Dear colleague,

When you drive a two-photon transition with squeezed vacuum, the rate is the sum of a term linear and a term quadratic in the photon flux. I derive both terms here, find the flux at which they are equal, and follow them through a lossy path. One formula covers both an absorber and your sum-frequency crystal, and I end by evaluating it for a model of the crystal.

## Conventions and premises

The light occupies one polarization and one transverse mode, with uniform intensity over an area $A$. Its spectrum is centred on the angular frequency $\omega_0$ and is narrow compared with $\omega_0$. I can then write the positive-frequency field as $E^+(t)=\mathcal E\,a(t)e^{-i\omega_0t}$ with a constant $\mathcal E$, and $E^-$ is its adjoint. With $\nu$ the detuning from $\omega_0$,

$$a(t)=\int\frac{d\nu}{2\pi}\,a(\nu)e^{-i\nu t},\qquad [a(\nu),a^\dagger(\nu')]=2\pi\delta(\nu-\nu').\tag{1}$$

In this normalization $\Phi=\langle a^\dagger(t)a(t)\rangle$ is the number of photons per second, and $\phi=\Phi/A$ is the flux density. The detunings $\nu$ and $\Omega$ are angular frequencies, while the widths $B$ and $\Gamma$ are in hertz. Integrals without limits run over the real line, and $\operatorname{sinc}x=(\sin x)/x$.

The results hold under four premises.

1. **Source.** Your source is a degenerate parametric amplifier with vacuum at its input and a classical, undepleted, monochromatic pump at $2\omega_0$. Its gain and phase are uniform over the band $|\nu|<\pi B$, and it does not amplify outside that band.
2. **Coupling.** The two photons are taken up at the same instant, with a strength independent of how they share their total energy. For an absorber, this is the limit in which every intermediate state is detuned by much more than the bandwidth. For the crystal, I assume an instantaneous nonlinearity and a single group velocity across the band.
3. **Weak conversion.** The rate is taken to lowest order in the coupling, so neither the light nor the ground state of the absorber is depleted.
4. **Tuning.** The final states form a continuous line whose maximum lies at $2\omega_0$.

## The rate as an overlap of two spectra

Let the absorber have a ground state $|0\rangle$ and final states $|f\rangle$ at energies $\hbar(2\omega_0+\Omega_f)$ above it. By premise 2, the coupling in the interaction picture and the rotating-wave approximation is

$$H(t)=\hbar\sum_f g_f\,e^{i\Omega_ft}\,a(t)^2\,|f\rangle\langle0|+\text{h.c.},$$

with dimensionless constants $g_f$. If the light starts in the state $|\psi\rangle$, first-order perturbation theory gives, after a time $t_0$, the following state of the light accompanying $|f\rangle$:

$$-ig_f\int_0^{t_0}dt\,e^{i\Omega_ft}\,a(t)^2|\psi\rangle .$$

Its squared norm is the probability of reaching $f$, and it contains a correlation of four field operators. For stationary light this correlation depends on the time difference alone, so I define

$$G(\tau)=\langle a^\dagger(t+\tau)^2\,a(t)^2\rangle,\qquad S(\Omega)=\int d\tau\,e^{-i\Omega\tau}G(\tau).\tag{2}$$

Summing over $f$ and integrating over one of the two times at fixed difference $\tau$ gives the excitation probability

$$p=\int_{-t_0}^{t_0}d\tau\,(t_0-|\tau|)\,G(\tau)\sum_f|g_f|^2e^{-i\Omega_f\tau}.$$

I collect the properties of the absorber in the line function $K(\Omega)=2\pi\sum_f|g_f|^2\delta(\Omega-\Omega_f)$, which is continuous by premise 4. The sum in $p$ equals $\int(d\Omega/2\pi)K(\Omega)e^{-i\Omega\tau}$ and decays once $|\tau|$ exceeds the inverse linewidth. Take $t_0$ much longer than that time, but short enough that $p\ll1$. Then $t_0-|\tau|$ may be replaced by $t_0$ and the limits extended to infinity, and the rate $R=p/t_0$ is

$$R=\int\frac{d\Omega}{2\pi}\,K(\Omega)\,S(\Omega).\tag{3}$$

You can calibrate $K$ with a laser. A coherent wave at $\omega_0$ has $G=\Phi^2$ and $S=2\pi\Phi^2\delta(\Omega)$, so that, with $K_0=K(0)$,

$$R_{\rm laser}=K_0\Phi^2=\sigma_2\phi^2,\qquad \sigma_2=K_0A^2.\tag{4}$$

This defines the classical two-photon cross section $\sigma_2$, with $R$ counting transitions, each of which removes two photons. I describe the shape of the line by $k(\Omega)=K(\Omega)/K_0$, which lies between 0 and 1 by premise 4, and its width by $\Gamma=\int(d\Omega/2\pi)\,k(\Omega)$.

## The crystal as a final state

In your crystal the final states are the modes of the sum-frequency light. I model it as a lossless waveguide of length $L$, whose poling cancels the phase mismatch for the conversion of $\omega_0$ into $2\omega_0$, and I keep the phase-matched Fourier component of the poling. Let $b(z,t)$ be the amplitude around $2\omega_0$, normalized like $a$, and let $t$ be the retarded time that travels with the fundamental. By premises 2 and 3, $a(t)$ is then independent of $z$. I give the sum-frequency wave a single group velocity too, so that it lags by a delay $D>0$ per unit length and obeys

$$\left(\frac{\partial}{\partial z}+D\frac{\partial}{\partial t}\right)b(z,t)=i\chi\,a(t)^2,\tag{5}$$

where $\chi$ is a real coupling constant. Integration along the lines of constant $t-Dz$ gives

$$b(L,t)=b(0,t-DL)+i\chi\int_0^Ldz\;a(t-Dz)^2 .$$

The input $b(0,t)$ is in the vacuum state and drops out of the normally ordered flux $R=\langle b^\dagger b\rangle$ at the exit. Inserting the inverse transform of (2) into what remains, I find

$$R=\chi^2\int_0^L\!dz\int_0^L\!dz'\,G\big(D(z-z')\big)=\int\frac{d\Omega}{2\pi}\,S(\Omega)\,\chi^2\left|\int_0^Ldz\,e^{i\Omega Dz}\right|^2 .$$

This is (3) again, with

$$K(\Omega)=K_0\operatorname{sinc}^2\!\left(\frac{\Omega\tau_w}{2}\right),\qquad K_0=\chi^2L^2,\qquad \tau_w=DL .\tag{6}$$

Since $\int\operatorname{sinc}^2x\,dx=\pi$, the width is $\Gamma=1/\tau_w$. The crystal therefore acts as a narrow final state when the walk-off time $\tau_w$ is long compared with $1/B$.

Your second-harmonic efficiency $\eta$, defined for a laser by $P_{2\omega}=\eta P_\omega^2$, fixes $K_0$. Substituting $P_\omega=\hbar\omega_0\Phi$ and $P_{2\omega}=2\hbar\omega_0K_0\Phi^2$ gives $K_0=\eta\hbar\omega_0/2$.

## The correlations of squeezed vacuum

A monochromatic pump couples the detuning $\nu$ to its mirror image $-\nu$. By premise 1, the output inside the band is related to the vacuum input $a_0$ by the Bogoliubov transformation

$$a(\nu)=a_0(\nu)\cosh r+a_0^\dagger(-\nu)\sinh r,\tag{7}$$

where $r$ is the squeezing parameter and I have set the common phase to zero. Outside the band, $a=a_0$. The identity $\cosh^2r-\sinh^2r=1$ preserves the commutator (1).

Of the four products of two input operators, the one with a nonzero vacuum expectation is $\langle a_0(\nu)a_0^\dagger(\nu')\rangle=2\pi\delta(\nu-\nu')$. Writing $n=\sinh^2r$, so that $\sinh r\cosh r=\sqrt{n(n+1)}$, I obtain inside the band

$$\langle a^\dagger(\nu)a(\nu')\rangle=2\pi n\,\delta(\nu-\nu'),\qquad \langle a(\nu)a(\nu')\rangle=2\pi\sqrt{n(n+1)}\,\delta(\nu+\nu').\tag{8}$$

Both moments vanish outside it. Transforming to time with (1) leaves one integral over the band, $\int_{-\pi B}^{\pi B}(d\nu/2\pi)e^{\pm i\nu\tau}=B\operatorname{sinc}(\pi B\tau)$, and hence

$$\begin{aligned}N(\tau)&=\langle a^\dagger(t+\tau)a(t)\rangle=nB\operatorname{sinc}(\pi B\tau),\\ M(\tau)&=\langle a(t+\tau)a(t)\rangle=\sqrt{n(n+1)}\,B\operatorname{sinc}(\pi B\tau).\end{aligned}\tag{9}$$

The flux is $\Phi=N(0)=nB$. In a time window $t_0$ the mode frequencies are spaced by $1/t_0$, so the band holds $Bt_0$ modes, which carry $nBt_0$ photons. Thus $n$ is the number of photons per mode.

The function $M(\tau)$ is the amplitude for finding the two photons of a pair a time $\tau$ apart. I define the entanglement time as the equivalent width of its square:

$$\tau_e=\int d\tau\,\frac{|M(\tau)|^2}{|M(0)|^2}=\int d\tau\,\operatorname{sinc}^2(\pi B\tau)=\frac1B .$$

Because $a$ is linear in $a_0$ and $a_0^\dagger$, and the input is the vacuum, Wick's theorem applies. It expresses the four-operator average in (2) as the sum over the three ways of grouping the operators into two pairs. One grouping joins the two creation operators and the two annihilation operators, and gives $|M(0)|^2$. Each of the other two joins every creation operator with an annihilation operator, and gives $N(\tau)^2$. Therefore

$$G(\tau)=|M(0)|^2+2N(\tau)^2.\tag{10}$$

At $\tau=0$, with the factors $\mathcal E$ restored, this reads

$$\langle E^-E^-E^+E^+\rangle=|\langle E^+E^+\rangle|^2+2\langle E^-E^+\rangle^2.\tag{11}$$

The rate (3) needs the whole dependence on $\tau$. The first term of (10) is constant, so its transform is a delta function. The transform of $N(\tau)^2$ is the convolution of the flat spectrum with itself. Two bands of angular width $2\pi B$, displaced by $\Omega$, overlap over the interval $2\pi B-|\Omega|$, which makes the convolution a triangle:

$$S(\Omega)=2\pi B^2n(n+1)\,\delta(\Omega)+2n^2B\left(1-\frac{|\Omega|}{2\pi B}\right)\tag{12}$$

for $|\Omega|<2\pi B$, and $S=0$ beyond. I call the first part coherent and the second incoherent. The coherent part comes from the second moment in (8), whose two detunings add to zero, and so it is as sharp as the pump whatever the bandwidth $B$.

## The linear-to-quadratic law

Insert (12) into (3). The delta function gives $K_0B^2n(n+1)$. In the triangle I substitute $\Omega=2\pi Bx$, which gives $2\xi K_0n^2B^2$, with the overlap factor

$$\xi=\int_{-1}^{1}dx\,(1-|x|)\,k(2\pi Bx).\tag{13}$$

With $\Phi=nB$, the coherent contribution splits as $B^2n(n+1)=B\Phi+\Phi^2$, and the total is

$$\boxed{R=K_0\left[B\Phi+(1+2\xi)\,\Phi^2\right].}\tag{14}$$

For a single absorber I use $\Phi=A\phi$ and $K_0=\sigma_2/A^2$ from (4) to write this as

$$R=\sigma_e\phi+(1+2\xi)\,\sigma_2\phi^2,\qquad \sigma_e=\frac{\sigma_2B}{A}=\frac{\sigma_2}{A\tau_e}.\tag{15}$$

The entangled cross section $\sigma_e$ is thus the classical cross section multiplied by the flux density of one photon per area $A$ and per entanglement time. The mode area serves as the entanglement area because both photons occupy the same transverse mode. The linear term comes from the 1 in $n(n+1)$, that is, from $\cosh^2r=1+\sinh^2r$. For $n\ll1$, dividing (14) by the pair flux $\Phi/2$ shows that each pair is converted with probability $2K_0B$, independent of the flux.

The shape of the line does not enter the linear term, so the relation between $\sigma_e$ and $\sigma_2$ in (15) holds for broad and narrow final states alike, provided you measure $\sigma_2$ at the line centre. The shape enters through $\xi$, for which (13) gives two bounds. Replacing $k$ by 1 gives $\xi\le1$. Replacing $1-|x|$ by 1 and extending the integral over the real line gives $\xi\le\Gamma/B$. The two limits follow.

- **Broad final state.** If $k=1$ across the triangle, then $\xi=1$ and $R=\sigma_e\phi+3\sigma_2\phi^2$. In this limit $R=K_0G(0)$, so the rate measures the equal-time average (11).
- **Narrow final state.** As $\Gamma/B\to0$, the second bound forces $\xi\to0$ and $R\to\sigma_e\phi+\sigma_2\phi^2$. The line rejects the incoherent part, but the quadratic term contained in the coherent part survives.

The ratio of the quadratic to the linear term in (14) is $(1+2\xi)n$. The two are equal at

$$n_\times=\frac{1}{1+2\xi},\qquad \frac13\le n_\times\le1,\tag{16}$$

and the linear term is the larger one if and only if $n<n_\times$. For any line shape allowed by premise 4, a dominant linear term therefore requires less than one photon per mode. It also limits your signal, because the rate rises with $n$ and reaches $R_\times=2K_0B^2n_\times$ at the crossover.

If you vary the flux through the pump power at fixed $B$, the rate is proportional to $n(1+n/n_\times)$, and the slope on logarithmic axes is

$$s=\frac{d\ln R}{d\ln\Phi}=1+\frac{n}{n+n_\times}.\tag{17}$$

It rises from 1 to 2 and passes through $3/2$ at the crossover. Dividing (14) by (4) gives the advantage over a laser of the same flux, $R/R_{\rm laser}=1+2\xi+1/n$, which grows as $1/n$ when you turn the source down.

For the crystal, $\xi$ has a closed form. Put (6) into (13), define $y=\pi B\tau_w$ and substitute $q=yx$:

$$\xi=\frac2y\int_0^y\frac{\sin^2q}{q^2}\,dq-\frac{2}{y^2}\int_0^y\frac{\sin^2q}{q}\,dq .$$

Integration by parts turns the first integral into $\operatorname{Si}(2y)-(\sin^2y)/y$, where $\operatorname{Si}(x)=\int_0^x(\sin q)\,dq/q$. With $\sin^2q=(1-\cos2q)/2$, the second becomes $\tfrac12\operatorname{Cin}(2y)$, where $\operatorname{Cin}(x)=\int_0^x(1-\cos q)\,dq/q$. Hence

$$\xi=\frac{2\operatorname{Si}(2y)}{y}-\frac{2\sin^2y+\operatorname{Cin}(2y)}{y^2}.\tag{18}$$

For large $y$, $\operatorname{Si}$ tends to $\pi/2$ and $\operatorname{Cin}$ grows logarithmically, so $\xi$ approaches its bound $\pi/y=\Gamma/B$.

## Loss and dispersion on the way

I describe the loss between source and target by a beam splitter whose power transmission $T$ is the same across the band. It replaces $a$ by $\sqrt T\,a+\sqrt{1-T}\,a_1$, where $a_1$ is an independent field in the vacuum state. In a normally ordered product, $a_1$ acts on the vacuum to its right and $a_1^\dagger$ on the vacuum to its left, so every term containing either vanishes. Each remaining operator brings a factor $\sqrt T$. The delivered flux is thus $\Phi_d=T\Phi$, the correlation $G$ becomes $T^2G$, and

$$R=T^2K_0\left[B\Phi+(1+2\xi)\Phi^2\right]=K_0\left[TB\,\Phi_d+(1+2\xi)\Phi_d^2\right].\tag{19}$$

At a fixed setting of the source, both terms fall as $T^2$. Referred to the delivered flux, the entangled cross section is $T\sigma_e$, while the quadratic coefficient is unchanged. The crossover stays at $n_\times$ photons per mode at the source, which is $Tn_\times$ at the target.

This gives you a test of the linear regime. For $n\ll n_\times$, lowering the pump power reduces the rate in proportion to the delivered flux, whereas attenuating the squeezed beam reduces it as the square of the delivered flux. A one-photon signal is proportional to $\langle a^\dagger a\rangle$ and has slope 1 in both scans, so the pair of scans separates it from the linear term of (14).

A transparent dispersive element in the path multiplies $a(\nu)$ by a phase factor $e^{i\theta(\nu)}$. This factor cancels in the first moment of (8) and multiplies the second by $e^{i[\theta(\nu)+\theta(-\nu)]}$. The field is still linear in the vacuum input, so (10) holds, with $N(\tau)$ unchanged and $|M(0)|^2$ multiplied by

$$F=\left|\int_{-\pi B}^{\pi B}\frac{d\nu}{2\pi B}\,e^{i[\theta(\nu)+\theta(-\nu)]}\right|^2\le1 .$$

The inequality holds because the integral is an average of numbers of unit modulus. Repeating the steps that led to (14) and (19) gives

$$R=T^2K_0\left[FB\Phi+(F+2\xi)\Phi^2\right].\tag{20}$$

A phase odd in $\nu$, such as a common delay, leaves $F=1$. A phase whose even part varies across the band reduces the linear term and lowers the crossover to $F/(F+2\xi)$ photons per mode.

## Numbers for a model crystal

I take a model of a periodically poled potassium titanyl phosphate (PPKTP) waveguide that obeys (5). Its parameters are assumed round values, so the results belong to the model and not to the material. The assumed length is $L=$ 10 mm, the assumed walk-off is $D=$ 0.5 ps/mm, and the assumed second-harmonic efficiency is $\eta=$ 0.5 W⁻¹. The squeezed vacuum is centred on a vacuum wavelength of 1064 nm and has an assumed bandwidth $B=$ 5 THz, a fraction 0.018 of the carrier frequency. I start with $T=F=1$.

The photon energy is 1.87 × 10⁻¹⁹ J, so $K_0=\eta\hbar\omega_0/2=$ 4.67 × 10⁻²⁰ s. The entanglement time is 0.200 ps, and at low flux a pair is converted with probability $2K_0B=$ 4.67 × 10⁻⁷.

The walk-off time is 5 ps, which gives $\Gamma=$ 0.200 THz. The bandwidth exceeds this by a factor of 25, so the crystal is a narrow final state. Equation (18) gives $\xi=$ 0.0389, just below the bound $\Gamma/B=$ 0.0400.

By (16), the crossover lies at $n_\times=$ 0.928 photons per mode. This is a flux of 4.64 × 10¹² photons per second, or a power of 866 nW, and it yields $R_\times=$ 2.17 × 10⁶ sum-frequency photons per second. The two terms of (14) and the slope (17) on either side of it are as follows.

| $n$ | Power (nW) | Linear term (s⁻¹) | Quadratic term (s⁻¹) | Slope $s$ |
|---|---|---|---|---|
| 0.01 | 9.33 | 1.17 × 10⁴ | 126 | 1.01 |
| 0.1 | 93.3 | 1.17 × 10⁵ | 1.26 × 10⁴ | 1.10 |
| 1 | 933 | 1.17 × 10⁶ | 1.26 × 10⁶ | 1.52 |
| 10 | 9330 | 1.17 × 10⁷ | 1.26 × 10⁸ | 1.92 |

In the last row, the fraction of the photons converted is $2R/\Phi=$ 5.5 × 10⁻⁶, so premise 3 is met throughout the table.

The sum-frequency rate $R$ of the model crystal is plotted with the two terms of (14) against the number of photons per mode, at fixed $B=$ 5 THz, $\xi=$ 0.0389 and $T=F=1$. On the logarithmic axes the total follows the linear term, with slope 1, at small $n$ and bends over to the quadratic term, with slope 2, at large $n$. The two terms cross at $n_\times=$ 0.928, where the total is twice either of them.

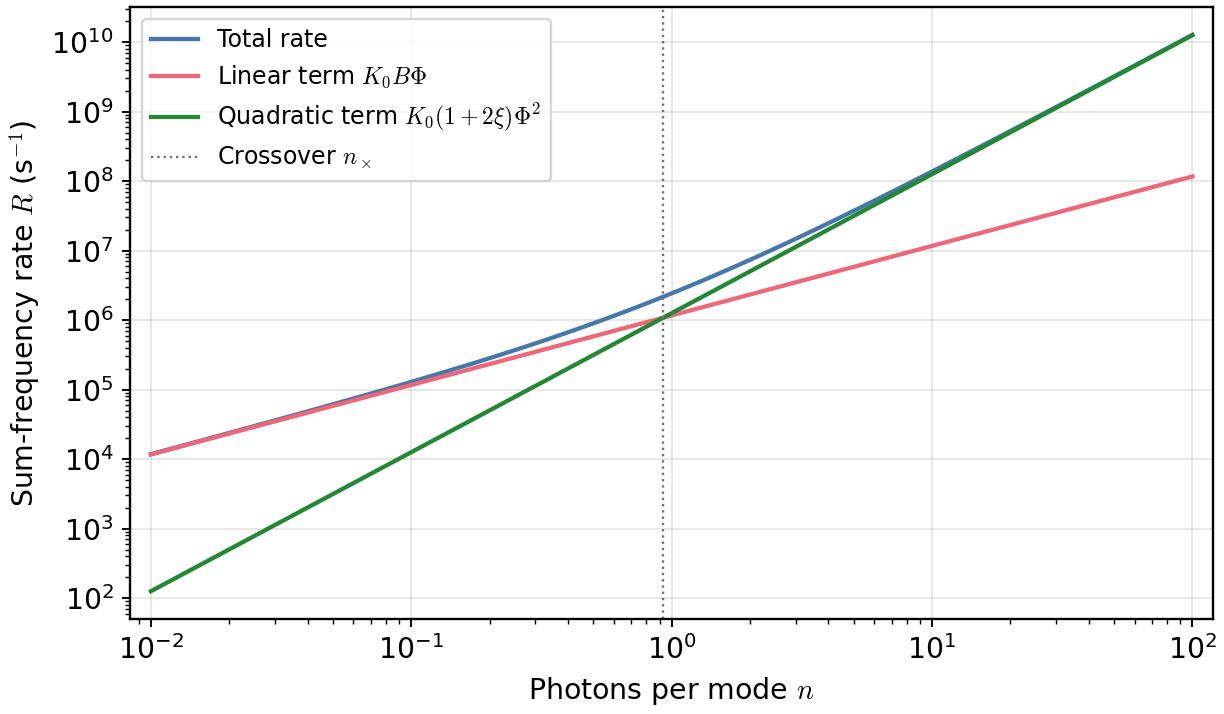

In the first row the total rate is 1.18 × 10⁴ s⁻¹, which is 101 times the rate from a laser of the same power. If you halve the flux from there by lowering the pump, the rate falls to 5870 s⁻¹, a fraction 0.497 of its value. If you deliver the same halved flux by inserting an attenuator with $T=1/2$, it falls to 2950 s⁻¹, one quarter of its value.